\appendix
\section{Current, voltage and thickness of a charge-exchange cathode sheath}

\subsection*{Conventions and premises}

The sheath is planar and steady, and SI units are used. Its edge lies at $x=0$ and the cathode at $x=s$. The electrostatic potential is written $-U(x)$, with $U(0)=0$ and $U(s)=V>0$, so that the field $E=U'$ points toward the cathode. A prime denotes $d/dx$, $e$ is the elementary charge, and $J_i>0$ is the ion current density toward the cathode. The model rests on four premises.

\begin{enumerate}
\item[(P1)] The space charge consists of singly charged positive ions of mass $M$ and density $n_i(x)$, which move nonrelativistically and without a magnetic field. The charge of the electrons is omitted.
\item[(P2)] No ionisation or recombination takes place in the sheath, so $J_i$ is independent of $x$.
\item[(P3)] The ions enter at rest, and $E(0)=0$.
\item[(P4)] The ions move through their parent gas, whose atoms have a uniform density $n_g$ and are treated as being at rest. The collisions are resonant charge exchanges with a cross-section $\sigma$ independent of speed. Each replaces the moving ion by an ion at rest and releases a fast atom, which has no further effect on the ions or on $n_g$.
\end{enumerate}

By (P4) the mean free path $\lambda=1/(n_g\sigma)$ is a constant. With $u(x)$ the mean velocity of the ions present at $x$, current conservation and Poisson's equation read
\begin{equation}
J_i=e\,n_i u,\qquad \varepsilon_0E'=e\,n_i=\frac{J_i}{u}.
\label{eq:poisson}
\end{equation}

\subsection*{Problem 1. The sheath without collisions}

Find the relation between current density, voltage and thickness in the limit $\lambda\to\infty$.

\paragraph{Solution.}
Every ion at $x$ has fallen from rest through $U(x)$, so $u=(2eU/M)^{1/2}$ and
\begin{equation}
\varepsilon_0U''=J_i\left(\frac{M}{2e}\right)^{1/2}U^{-1/2}.
\end{equation}
Multiplication by $U'$ and integration from the edge, where $U=U'=0$, give
\begin{equation}
\frac{\varepsilon_0}{2}\,U'^2=2J_i\left(\frac{M}{2e}\right)^{1/2}U^{1/2}.
\end{equation}
Separating the variables yields $U^{3/2}=(9J_i/4\varepsilon_0)(M/2e)^{1/2}x^2$, so that $U=V(x/s)^{4/3}$. At $x=s$ this is the Child law, whose current density will be called $J_C$:
\begin{equation}
J_C=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}}{s^2}.
\label{eq:child}
\end{equation}

\subsection*{Problem 2. Drift in a uniform field}

Find the mean ion velocity in a uniform field $E$ under (P4), first from the free flights and then from the velocity distribution.

\paragraph{Solution.}
The succession of ions can be followed as a single carrier that is stopped at every collision. It collides with probability $d\xi/\lambda$ in a path element $d\xi$, so the length $\xi$ of a flight has the probability density $\lambda^{-1}\exp(-\xi/\lambda)$ and the mean $\lambda$. A flight starts from rest with the acceleration $a=eE/M$ and lasts $(2\xi/a)^{1/2}$. Its mean duration is
\begin{equation}
\bar t=\int_0^\infty\left(\frac{2\xi}{a}\right)^{1/2}\exp\left(-\frac{\xi}{\lambda}\right)\frac{d\xi}{\lambda}
=\left(\frac{\pi\lambda}{2a}\right)^{1/2}.
\end{equation}
The drift velocity is the total distance divided by the total time of many flights, $u=\lambda/\bar t$, and hence
\begin{equation}
u=\left(\frac{2eE\lambda}{\pi M}\right)^{1/2}=KE^{1/2},\qquad
K\equiv\left(\frac{2e\lambda}{\pi M}\right)^{1/2}.
\label{eq:drift}
\end{equation}

In the second derivation, let $f(v)\,dv$ be the density of ions with velocities between $v$ and $v+dv$. Ions are removed at the rate $v/\lambda$ and reappear at $v=0$. For $v>0$ the steady kinetic equation and its solution, normalised to $n_i$, are
\begin{equation}
a\frac{df}{dv}=-\frac{v}{\lambda}f,\qquad
f=n_i\left(\frac{2}{\pi a\lambda}\right)^{1/2}\exp\left(-\frac{v^2}{2a\lambda}\right).
\end{equation}
The mean velocity of this half-Gaussian is $(2a\lambda/\pi)^{1/2}$, in agreement with Eq.~\eqref{eq:drift}. The mobility $u/E$ therefore falls as $E^{-1/2}$.

\subsection*{Problem 3. Ion density in a nonuniform field}

Express $n_i(x)$ through an arbitrary increasing function $U(x)$. Show that Eq.~\eqref{eq:drift} holds with the local field when $x\gg\lambda$ and the field varies over lengths much greater than $\lambda$, and find the first correction.

\paragraph{Solution.}
Sort the ions that cross the plane $x$ by the place of their last collision. A fraction $\exp(-x/\lambda)$ of the flux $J_i/e$ has had no collision since the edge. A fraction $\exp(-\xi/\lambda)\,d\xi/\lambda$ last collided at a distance between $\xi$ and $\xi+d\xi$ upstream, and has since gained the energy $e[U(x)-U(x-\xi)]$. Each group contributes its flux divided by its speed to the density, so that
\begin{equation}
n_i(x)=\frac{J_i}{e}\left(\frac{M}{2e}\right)^{1/2}
\left[\frac{\exp(-x/\lambda)}{\sqrt{U(x)}}
+\int_0^x\frac{\exp(-\xi/\lambda)}{\sqrt{U(x)-U(x-\xi)}}\,\frac{d\xi}{\lambda}\right].
\label{eq:kinetic}
\end{equation}
For $\lambda\to\infty$ the first term remains and reproduces the density of Problem~1.

For $x\gg\lambda$ the first term is exponentially small, and the weight $\exp(-\xi/\lambda)$ confines the integral to $\xi$ of order $\lambda$. There $U(x)-U(x-\xi)=E\xi-E'\xi^2/2+\dots$, whence
\begin{equation}
\frac{1}{\sqrt{U(x)-U(x-\xi)}}=\frac{1}{\sqrt{E\xi}}\left(1+\frac{E'\xi}{4E}+\dots\right).
\end{equation}
With the upper limit moved to infinity, the averages of $\xi^{-1/2}$ and $\xi^{1/2}$ over the flight lengths are $(\pi/\lambda)^{1/2}$ and $(\pi\lambda)^{1/2}/2$. The density becomes
\begin{equation}
n_i=n_{\mathrm{loc}}\left(1+\frac{\lambda E'}{8E}+\dots\right),\qquad
n_{\mathrm{loc}}=\frac{J_i}{eKE^{1/2}}.
\label{eq:local}
\end{equation}
The leading term is the density that belongs to the drift velocity \eqref{eq:drift} in the local field. The correction is one eighth of the relative change of the field over a mean free path.

\subsection*{Problem 4. The current--voltage--thickness law}

For $\lambda\ll s$, take $n_i=n_{\mathrm{loc}}$ throughout the sheath. Find the relation between $J_i$, $V$ and $s$, the profiles of potential, field and density, and the ion transit time.

\paragraph{Solution.}
Poisson's equation \eqref{eq:poisson} becomes $\varepsilon_0KE^{1/2}E'=J_i$. With $E(0)=0$ it integrates to
\begin{equation}
\frac23\,E^{3/2}=\frac{J_i\,x}{\varepsilon_0K}.
\label{eq:field}
\end{equation}
The field thus grows as $x^{2/3}$, and a second integration gives
\begin{equation}
U(x)=\frac35\left(\frac{3J_i}{2\varepsilon_0K}\right)^{2/3}x^{5/3}.
\end{equation}
Setting $U(s)=V$ and raising both sides to the power $3/2$ yields $(5/3)^{3/2}V^{3/2}=3J_is^{5/2}/(2\varepsilon_0K)$. Solved for the current density, this is the law of the charge-exchange sheath:
\begin{equation}
\boxed{\,J_i=\frac23\left(\frac53\right)^{3/2}\varepsilon_0
\left(\frac{2e\lambda}{\pi M}\right)^{1/2}\frac{V^{3/2}}{s^{5/2}}\,}
\label{eq:law}
\end{equation}
Its premises are (P1)--(P4) and $\lambda\ll s$. The numerical coefficient is $A\equiv(2/3)(5/3)^{3/2}=1.43$.

Eliminating $J_i$ in favour of $V$ gives the profiles
\begin{equation}
U=V\left(\frac xs\right)^{5/3},\qquad
E=E_s\left(\frac xs\right)^{2/3},\qquad
n_i=\frac{10\,\varepsilon_0V}{9\,es^2}\left(\frac xs\right)^{-1/3},
\label{eq:profiles}
\end{equation}
where $E_s=(5/3)(V/s)$ is the field at the cathode. The density is integrable at the edge, and the charge per unit area of the sheath is $\varepsilon_0E_s$. The drift velocity is $u=u_s(x/s)^{1/3}$ with $u_s=KE_s^{1/2}$, so the transit time of a carrier is
\begin{equation}
\tau=\int_0^s\frac{dx}{u}=\frac{3s}{2u_s}.
\label{eq:transit}
\end{equation}
Equation~\eqref{eq:law} is therefore equivalent to $J_i=\varepsilon_0E_s/\tau$. At fixed voltage the stored charge varies as $s^{-1}$ and the transit time as $s^{3/2}$, which together produce the power $s^{-5/2}$.

\subsection*{Problem 5. Consistency of the local approximation}

Evaluate the density \eqref{eq:kinetic} on the potential \eqref{eq:profiles}, compare it with $n_{\mathrm{loc}}$, and show that Eq.~\eqref{eq:law} is the leading term for $\lambda/s\to0$.

\paragraph{Solution.}
Put $\nu=x/\lambda$ and substitute $x-\xi=x\cos^{6/5}\theta$, so that $U(x)-U(x-\xi)=U(x)\sin^2\theta$. With $E=5U/(3x)$ the ratio of the two densities is
\begin{equation}
\frac{n_i}{n_{\mathrm{loc}}}=\left(\frac{5}{3\pi\nu}\right)^{1/2}
\left[\exp(-\nu)+\frac{6\nu}{5}\int_0^{\pi/2}\cos^{1/5}\theta\,
\exp\left[-\nu\left(1-\cos^{6/5}\theta\right)\right]d\theta\right].
\label{eq:ratio}
\end{equation}
Its form for large $\nu$ follows from Eq.~\eqref{eq:local} with $E'/E=2/(3x)$:
\begin{equation}
\frac{n_i}{n_{\mathrm{loc}}}=1+\frac{\lambda}{12x}+\dots
\label{eq:first}
\end{equation}
When this term is kept in Poisson's equation, the factor $x$ in Eq.~\eqref{eq:field} is replaced, for $x\gg\lambda$, by
\begin{equation}
x+\frac{\lambda}{12}\ln\frac{x}{\lambda}+C\lambda .
\end{equation}
The integration constant $C$ collects the contribution of the layer next to the edge, where $x$ is of order $\lambda$ and the expansion does not apply. It is a pure number, because Eqs.~\eqref{eq:poisson} and \eqref{eq:kinetic} contain no parameter once $x$ is measured in units of $\lambda$ and $U$ in units of $(J_i\lambda^2/\varepsilon_0)^{2/3}(M/2e)^{1/3}$. The relative corrections to Eq.~\eqref{eq:law} are consequently of orders $(\lambda/s)\ln(s/\lambda)$ and $\lambda/s$, and both vanish as $\lambda/s\to0$.

The plot below shows the excess $n_i/n_{\mathrm{loc}}-1$ from Eq.~\eqref{eq:ratio}, which depends on $\nu=x/\lambda$ alone, together with the first-order term of Eq.~\eqref{eq:first}. The local approximation fails close to the edge, but the excess is down to 16\,\% after one mean free path and approaches $\lambda/(12x)$ farther in. At the cathode of Problem~8, marked at $\nu=19.9$, it is only 0.43\,\%.

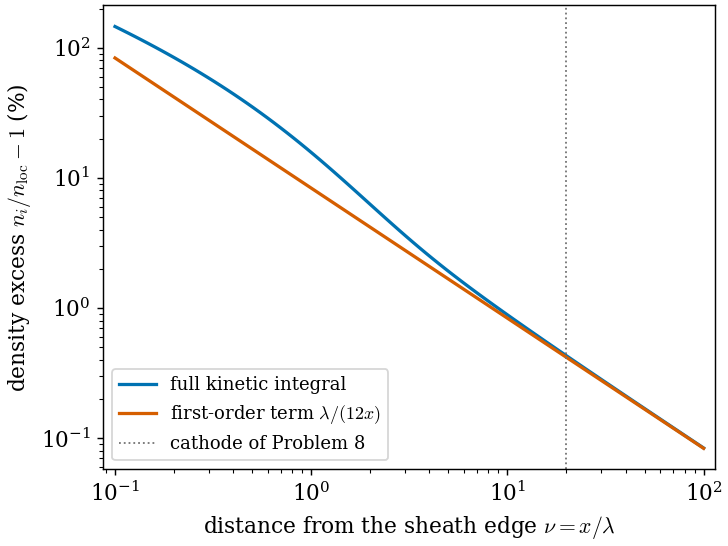

\subsection*{Problem 6. Comparison with the Child law and pressure scaling}

Compare Eq.~\eqref{eq:law} with Eq.~\eqref{eq:child}. For an ideal gas at pressure $p$ and temperature $T$, find how the thickness depends on $p$ at fixed $V$ and $J_i$.

\paragraph{Solution.}
Both laws contain $V^{3/2}M^{-1/2}$, so at equal voltage and thickness their ratio is a function of $\lambda/s$:
\begin{equation}
\frac{J_i}{J_C}=\frac32\left(\frac53\right)^{3/2}\left(\frac{\lambda}{\pi s}\right)^{1/2}
=1.82\left(\frac{\lambda}{s}\right)^{1/2}.
\label{eq:compare}
\end{equation}
For $\lambda\ll s$ the collisions thus reduce the current. If voltage and current density are prescribed instead, the collisional thickness $s$ and the collisionless thickness $s_C$ are
\begin{equation}
s=\left(\frac{2A^2\varepsilon_0^2\,e\lambda V^3}{\pi MJ_i^2}\right)^{1/5},\qquad
s_C=\left(\frac{4\varepsilon_0}{9J_i}\right)^{1/2}\left(\frac{2eV^3}{M}\right)^{1/4}.
\label{eq:thickness}
\end{equation}
Since $J_C\propto s^{-2}$, the square $(s/s_C)^2$ equals the ratio \eqref{eq:compare}, and the collisional sheath is the thinner one.

The ideal gas law gives $\lambda=k_BT/(p\sigma)$, where $k_B$ is the Boltzmann constant. Equation~\eqref{eq:law} then takes the similarity form
\begin{equation}
\frac{J_i}{p^2}=A\,\varepsilon_0\left(\frac{2ek_BT}{\pi M\sigma}\right)^{1/2}\frac{V^{3/2}}{(ps)^{5/2}}.
\end{equation}
For a given gas and temperature, $V$ and $ps$ determine $J_i/p^2$. At fixed $V$, $J_i$ and $T$ the thickness varies as $(p\sigma)^{-1/5}$, and the mean number $s/\lambda$ of collisions per carrier varies as $(p\sigma)^{4/5}$.

\subsection*{Problem 7. Ion energies at the cathode}

On the potential \eqref{eq:profiles}, find the fraction $P(W)$ of the ion flux that arrives with a kinetic energy above $W$, the mean arrival energy, and the share of the power $J_iV$ that the ions deliver.

\paragraph{Solution.}
An ion that starts from rest at $x_W=s(1-W/eV)^{3/5}$ arrives with the energy $W$. The arrival energy exceeds $W$ when the carrier has no collision between $x_W$ and $s$. For $0\le W<eV$ it follows that
\begin{equation}
P(W)=\exp\left\{-\frac{s}{\lambda}\left[1-\left(1-\frac{W}{eV}\right)^{3/5}\right]\right\}.
\label{eq:tail}
\end{equation}
For $W\ll eV$ the exponent is $-W/W_0$ to first order, with
\begin{equation}
W_0=eE_s\lambda=\frac53\,\frac{\lambda}{s}\,eV .
\label{eq:scale}
\end{equation}
The mean over the arriving flux is $\overline W=\int_0^{eV}P\,dW$. The substitution $W=e[V-U(x)]$ turns it into
\begin{equation}
\overline W=e\int_0^sE(x)\exp\left(-\frac{s-x}{\lambda}\right)dx
=W_0\left(1-\frac{2\lambda}{3s}+\dots\right),
\label{eq:mean}
\end{equation}
where the last step uses $E(s-\xi)=E_s(1-2\xi/3s+\dots)$.

The same integral with an arbitrary plane $x$ in place of $s$ gives the mean energy $\overline W(x)$ of the ions crossing that plane. Differentiation shows that $\overline W{}'=eE-\overline W/\lambda$, and integration across the sheath gives
\begin{equation}
eV=\overline W(s)+\int_0^s\overline W(x)\,\frac{dx}{\lambda}.
\label{eq:balance}
\end{equation}
The last term is the energy handed to fast atoms, since a carrier collides with probability $dx/\lambda$ in $dx$ and gives up $\overline W(x)$ on average when it does. The ions therefore bring the fraction $\overline W(s)/eV$ of the power $J_iV$ to the cathode, which is $5\lambda/(3s)$ to leading order. The remainder is transferred to fast atoms within the sheath.

\subsection*{Problem 8. An aluminium diode cathode in neon}

An aluminium cathode operates in neon at $p=20$~Pa and $T=300$~K. The sheath voltage is $V=1500$~V, the total current density at the cathode is $J=3$~A/m$^2$, and the ions are Ne$^+$ with $M=20.18$~amu. Three parameters are assumed: a charge-exchange cross-section $\sigma=0.4$~nm$^2$, an emission of $\gamma=0.1$ electrons from the cathode per arriving ion, and a sputtering threshold $W_t=30$~eV. The results are those of the model with these parameters.

(a) Find the sheath thickness and compare it with the collisionless value. (b) Find the field and drift velocity at the cathode and the transit time, and check the local approximation at the cathode. (c) Find the mean ion energy and the fraction of ions above the threshold. (d) Find the changes when the pressure is doubled at the same $V$, $J$ and $T$.

\paragraph{Solution.}
(a) The mean free path is $\lambda=k_BT/(p\sigma)=0.518$~mm. Electrons leaving the cathode carry current in the same sense as ions arriving at it, so $J=(1+\gamma)J_i$ and $J_i=2.73$~A/m$^2$. Equation~\eqref{eq:thickness} gives
\begin{equation}
s=10.3\ \mathrm{mm},\qquad \frac{s}{\lambda}=19.9.
\end{equation}
The expansion parameter of the local approximation is thus $\lambda/s=0.050$. At the same voltage and ion current density the Child law gives the larger thickness $s_C=16.1$~mm. Equivalently, by Eq.~\eqref{eq:compare}, the collisional sheath carries $0.408$ times the ion current density of a collisionless sheath of the same $V$ and $s$.

(b) The field at the cathode is $E_s=(5/3)(V/s)=243$~V/mm. Equations~\eqref{eq:drift} and \eqref{eq:transit} give $u_s=19.6$~km/s and $\tau=789$~ns. At $\nu=s/\lambda$ the integral \eqref{eq:ratio} puts the ion density $0.43$\,\% above $n_{\mathrm{loc}}$, and the first-order term of Eq.~\eqref{eq:first} gives $0.42$\,\%.

(c) The energy scale \eqref{eq:scale} is $W_0=126$~eV, and the integral in Eq.~\eqref{eq:mean} gives $\overline W=121$~eV. The ions deliver $8.1$\,\% of the power $J_iV=4.09$~kW/m$^2$ to the aluminium, and by Eq.~\eqref{eq:balance} the other $92$\,\% passes to fast neon atoms. From Eq.~\eqref{eq:tail}, the fraction of the ions that arrive above the assumed threshold is $P(W_t)=0.79$.

(d) Doubling the pressure halves $\lambda$ and multiplies the thickness by $2^{-1/5}$, which gives $s=8.96$~mm and $s/\lambda=34.6$. Because $p$ and $\sigma$ enter through their product, doubling the assumed cross-section has the same effect. At unchanged voltage and ion current density, the mean ion energy at the cathode falls to $70.8$~eV and the fraction of ions above the threshold to $0.66$.